**Result.** A trace gas is carried by a laminar stream through a long straight tube of radius $a$ and length $L$. The tube adds to a concentration pulse the time variance

$$s^2=\frac{2LD}{u^3}\left(1+\frac{u^2a^2}{48D^2}\right),$$

where $u$ is the mean velocity and $D$ the diffusion coefficient. At fixed molar flow and temperature, $s\propto p$.

**Premises.**

1. The precursor is dilute, so it changes neither the flow nor $D$. It does not react or stick to the wall.
2. The flow is steady, isothermal and laminar, with the profile $w=2u(1-\rho^2)$, $\rho=r/a$.
3. The carrier is an ideal gas, and the pressure drop is small against $p$, so $u$ and $D$ are constant along the tube.
4. At fixed temperature $D\propto 1/p$, as Chapman–Enskog theory gives for a dilute gas.
5. The tube is long: terms of the variance that do not grow with $L$ are dropped. Comment 5 finds their size when axial diffusion is neglected.

The cross-section average is $\langle f\rangle=2\int_0^1 f\rho\,d\rho$, so $\langle w\rangle=u$. The width $s$ is a standard deviation in time, not a full width or a rise time.

## Comment 1. What is being measured at the outlet?

The concentration $c(r,z,t)$ obeys

$$\frac{\partial c}{\partial t}+w\frac{\partial c}{\partial z}=D\left(\nabla_\perp^2c+\frac{\partial^2c}{\partial z^2}\right),\qquad \left.\frac{\partial c}{\partial r}\right|_{r=a}=0 .$$

Here $\nabla_\perp^2$ is the radial part of the Laplacian. The tube is empty at first, and a unit impulse $c=\delta(t)$, uniform over the cross-section, enters at $z=0$. The gas continues downstream of $z=L$ in the same tube, so no reflecting end is imposed there. Let $h(t)$ be the flow-weighted mean concentration at $z=L$, with unit time integral. Its Laplace transform is

$$G(q)=\int_0^\infty e^{-qt}h(t)\,dt,\qquad \ln G=-q\,\bar t+\tfrac12q^2s^2+\dots$$

The second equation follows by expanding the exponential and then the logarithm. The coefficient of $q^2$ in $\ln G$ is therefore half the time variance, and no conversion from a spatial width is needed.

## Comment 2. Where does the 48 come from?

After the transform, $\partial/\partial t$ becomes a factor $q$. Far from the inlet the slowest-decaying mode carries the signal. It has the form $f(r)e^{-\lambda z}$, with

$$qf-\lambda wf=D\left(\nabla_\perp^2f+\lambda^2f\right).$$

At $q=0$ this mode is constant: $f=1$, $\lambda=0$. For small $q$ write $f=1+qf_1+q^2f_2+\dots$ and $\lambda=\lambda_1q+\lambda_2q^2+\dots$. The scale of $f$ is free, and we fix it by $\langle f_1\rangle=0$.

**First order.** The equation is

$$1-\lambda_1w=D\nabla_\perp^2f_1 .$$

The average of the right side vanishes, because no flux crosses the wall. Hence $\lambda_1=1/u$. With $f_1=(a^2/D)\,g(\rho)$ there remains

$$\frac1\rho\frac{d}{d\rho}\left(\rho\frac{dg}{d\rho}\right)=1-2(1-\rho^2)=2\rho^2-1 .$$

One integration, with a finite slope on the axis, gives $g'=(\rho^3-\rho)/2$. This also vanishes at the wall, as required. A second integration and the condition $\langle g\rangle=0$ give

$$g=\frac{\rho^4}{8}-\frac{\rho^2}{4}+\frac1{12}.$$

**Second order.** The equation is

$$f_1-\lambda_1wf_1-\lambda_2w=D\left(\nabla_\perp^2f_2+\lambda_1^2\right).$$

Averaging removes the first term on each side, so

$$\lambda_2=-\frac{D}{u^3}-\frac{\langle wf_1\rangle}{u^2}.$$

The remaining average follows from $\langle g\rangle=0$:

$$\langle wf_1\rangle=-\frac{2ua^2}{D}\langle\rho^2g\rangle
=-\frac{2ua^2}{D}\cdot2\left(\frac1{64}-\frac1{24}+\frac1{48}\right)=\frac{ua^2}{48D}.$$

Thus

$$\lambda_2=-\frac{D}{u^3}-\frac{a^2}{48Du}.$$

At the outlet $G=A(q)e^{-\lambda L}$ plus modes that decay faster along the tube. The factor $A$ does not depend on $L$. By premise 5 we keep $\ln G=-\lambda L$, and comparison with Comment 1 gives

$$\bar t=\frac Lu,\qquad s^2=-2\lambda_2L=\frac{2LD}{u^3}+\frac{La^2}{24Du}.$$

This is the stated variance. The first term comes from diffusion along the tube. The second comes from the velocity profile, and radial diffusion reduces it by moving molecules between fast and slow streamlines.

## Comment 3. Why is there a $u^3$ under the dispersion coefficient?

The same result can be expressed by a one-dimensional equation with dispersion coefficient

$$K=D\left(1+\frac{u^2a^2}{48D^2}\right),\qquad
\frac{\partial \bar c}{\partial t}+u\frac{\partial\bar c}{\partial z}=K\frac{\partial^2\bar c}{\partial z^2}.$$

A pulse that travels for the time $L/u$ acquires the spatial variance $2KL/u$. Division by $u^2$ turns this into the time variance $2KL/u^3$. That step treats the pulse as frozen while it passes the outlet, so it needs a check.

For an inlet impulse and a solution bounded downstream, the transformed one-dimensional equation has the solution $e^{-\lambda z}$ with $q-u\lambda=K\lambda^2$. The root that vanishes at $q=0$ gives

$$\ln G=-\lambda L=-\frac{L}{2K}\left(\sqrt{u^2+4Kq}-u\right).$$

Its second derivative at $q=0$ is $2KL/u^3$. The broadening during passage makes the pulse asymmetric but leaves this variance unchanged.

## Comment 4. How can two opposite powers of $D$ give one power of pressure?

Let $\dot n$ be the molar flow and $D_0$ the diffusion coefficient at a reference pressure $p_0$. The ideal-gas law and premise 4 give

$$u=\frac{\dot nRT}{\pi a^2p},\qquad D=\frac{D_0p_0}{p}.$$

Both quantities fall as $1/p$. Therefore $D/u^3\propto p^{-1}p^3=p^2$, and $1/(Du)\propto p^2$. Written out,

$$s=p\left\{2L\left[\frac{D_0p_0(\pi a^2)^3}{(\dot nRT)^3}+\frac{\pi a^4}{48D_0p_0\,\dot nRT}\right]\right\}^{1/2}.$$

The braces contain no $p$, which proves $s\propto p$. The Péclet number $\mathrm{Pe}=ua/D$ is also independent of pressure, so the two contributions keep the same ratio, $\mathrm{Pe}^2/48$, at every pressure within the premises.

**The held quantity matters.** Suppose that $u$ is fixed instead of $\dot n$. The axial term of $s^2$ then varies as $1/p$ and the profile term as $p$. For $\mathrm{Pe}^2\gg48$ the width follows $\sqrt p$. A pressure exponent therefore has to be quoted together with the flow condition.

**The proportionality does not need a long tube.** Introduce the scaled time $\theta=p_0t/p$ in the full equation of Comment 1. The time derivative, the velocity and the diffusion coefficient each acquire the factor $p_0/p$, which cancels. The wall condition is unchanged, and $\delta(t)=(p_0/p)\,\delta(\theta)$. Hence

$$h_p(t)=\frac{p_0}{p}\,h_{p_0}\!\left(\frac{p_0t}{p}\right).$$

The entire response stretches in time by $p/p_0$, and its standard deviation stretches with it. The long-tube premise is needed for the formula for $s$, not for its proportionality to $p$.

## Comment 5. How long is "long"?

Here axial diffusion is left out, so the estimate applies to the profile term. Measure time in units of $a^2/D$ and length in units of $ua^2/D$. The tube length becomes

$$N=\frac{DL}{ua^2},$$

which compares the residence time with the radial diffusion time. Let $\zeta$ be the scaled position, $\hat w=2(1-\rho^2)$, and $m_k=\int t^kc\,dt$ in these units. Multiplying the transport equation by $t^k$ and integrating by parts in time gives

$$\hat w\frac{\partial m_k}{\partial\zeta}=\nabla^2m_k+k\,m_{k-1},\qquad m_0=1 ,$$

where $\nabla^2$ acts on $\rho$, and $m_1=m_2=0$ at $\zeta=0$. Averages over the cross-section give $\langle\hat wm_1\rangle=\zeta$ and $d\langle\hat wm_2\rangle/d\zeta=2\langle m_1\rangle$.

Since $\nabla^2g=1-\hat w$, the first moment is

$$m_1=\zeta-g+\frac1{48}+d,\qquad \hat w\frac{\partial d}{\partial\zeta}=\nabla^2d,\qquad d(\rho,0)=g-\frac1{48}.$$

The constant $1/48=\langle\hat wg\rangle$ ensures $\langle\hat wd\rangle=0$. This removes the constant mode from $d$, which therefore decays exponentially. For large $N$ the scaled variance is

$$\langle\hat wm_2\rangle-N^2=\frac N{24}+2\langle E\rangle,\qquad E=\int_0^\infty d\,d\zeta .$$

Integrating the equation for $d$ gives $\nabla^2E=-\hat w(g-1/48)$, with $\langle\hat wE\rangle=0$. Both $g$ and $E$ have zero slope at the wall, so Green's identity yields

$$\langle E\rangle=\langle(1-\hat w)E\rangle=\langle E\nabla^2g\rangle=\langle g\nabla^2E\rangle
=-\left(\langle\hat wg^2\rangle-\frac1{48^2}\right)=-\frac1{768},$$

where $\langle\hat wg^2\rangle=1/576$. The variance is thus $N/24-1/384$, apart from exponentially small terms. The long-tube formula overstates the profile term by the fraction $1/(16N)$. Since $u$ and $D$ vary alike with pressure, $N$ is the same at all pressures.

## Comment 6. Is the arriving pulse also proportional to pressure?

The transport equation is linear, so the outlet signal is the convolution of the inlet pulse with $h$. Transforms multiply, their logarithms add, and so do the variances. A rectangular inlet pulse of duration $\tau$ has variance $\tau^2/12$, hence

$$s_{\rm out}=\sqrt{\frac{\tau^2}{12}+s^2}.$$

If $\tau$ is held fixed, $s_{\rm out}$ is not proportional to $p$. The proportional quantity is $s=\sqrt{s_{\rm out}^2-\tau^2/12}$, the contribution of the tube.

## Numerical illustration: a trimethylgallium pulse in hydrogen

Consider a model line with $L=$ 2 m and $a=$ 5 mm at 300 K. The hydrogen flow is 0.001 mol/s, and a dilute trimethylgallium pulse enters for $\tau=$ 0.2 s. The diffusion coefficient is assumed to be 0.4 cm²/s at 1000 mbar, and the gas viscosity $\eta$ is assumed to be 1.0 × 10⁻⁵ Pa s. The results belong to this model.

| $p$ (mbar) | $u$ (m/s) | $D$ (cm²/s) | $L/u$ (s) | $s$ (ms) | $s_{\rm out}$ (ms) |
|---:|---:|---:|---:|---:|---:|
| 50 | 6.35 | 8 | 0.315 | 20.6 | 61.3 |
| 200 | 1.59 | 2 | 1.26 | 82.2 | 100 |
| 1000 | 0.318 | 0.400 | 6.30 | 411 | 415 |

From the lowest to the highest pressure, $s$ grows by the factor 20, equal to the pressure ratio. The width of the arriving pulse grows by the smaller factor 6.77, because the inlet duration stays fixed.

The standard deviations $s$ and $s_{\rm out}$ are plotted against pressure on logarithmic axes, for the same tube at 300 K, with the molar flow held at 0.001 mol/s and the inlet duration at 0.2 s. The tube's contribution $s$ is a straight line of slope 1. The width of the arriving pulse approaches this line at high pressure and flattens towards the inlet width of 57.7 ms at low pressure.

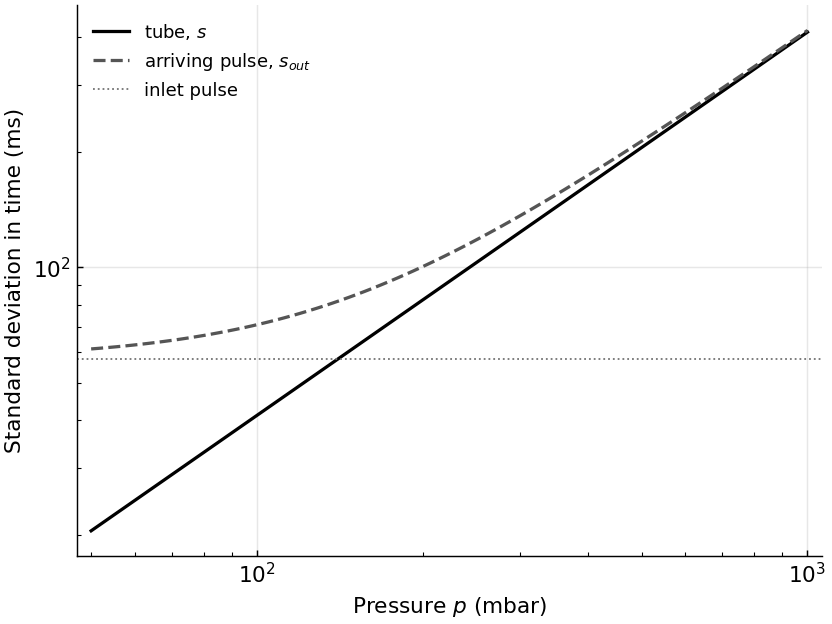

The Péclet number is 39.7 at each pressure, and axial diffusion supplies 2.96 % of $s^2$. The scaled length is $N=$ 10.1, so the end correction of Comment 5 is 0.620 % of the profile term.

Poiseuille's law, $\Delta p=8\eta Lu/a^2$, tests premise 3. Since $u\propto1/p$, the relative drop $\Delta p/p$ varies as $1/p^2$ and is largest at the lowest pressure. There it is 0.813 %, below one percent. At this flow, lowering the pressure from 1000 to 50 mbar reduces the tube's contribution to the switching width from 411 ms to 20.6 ms.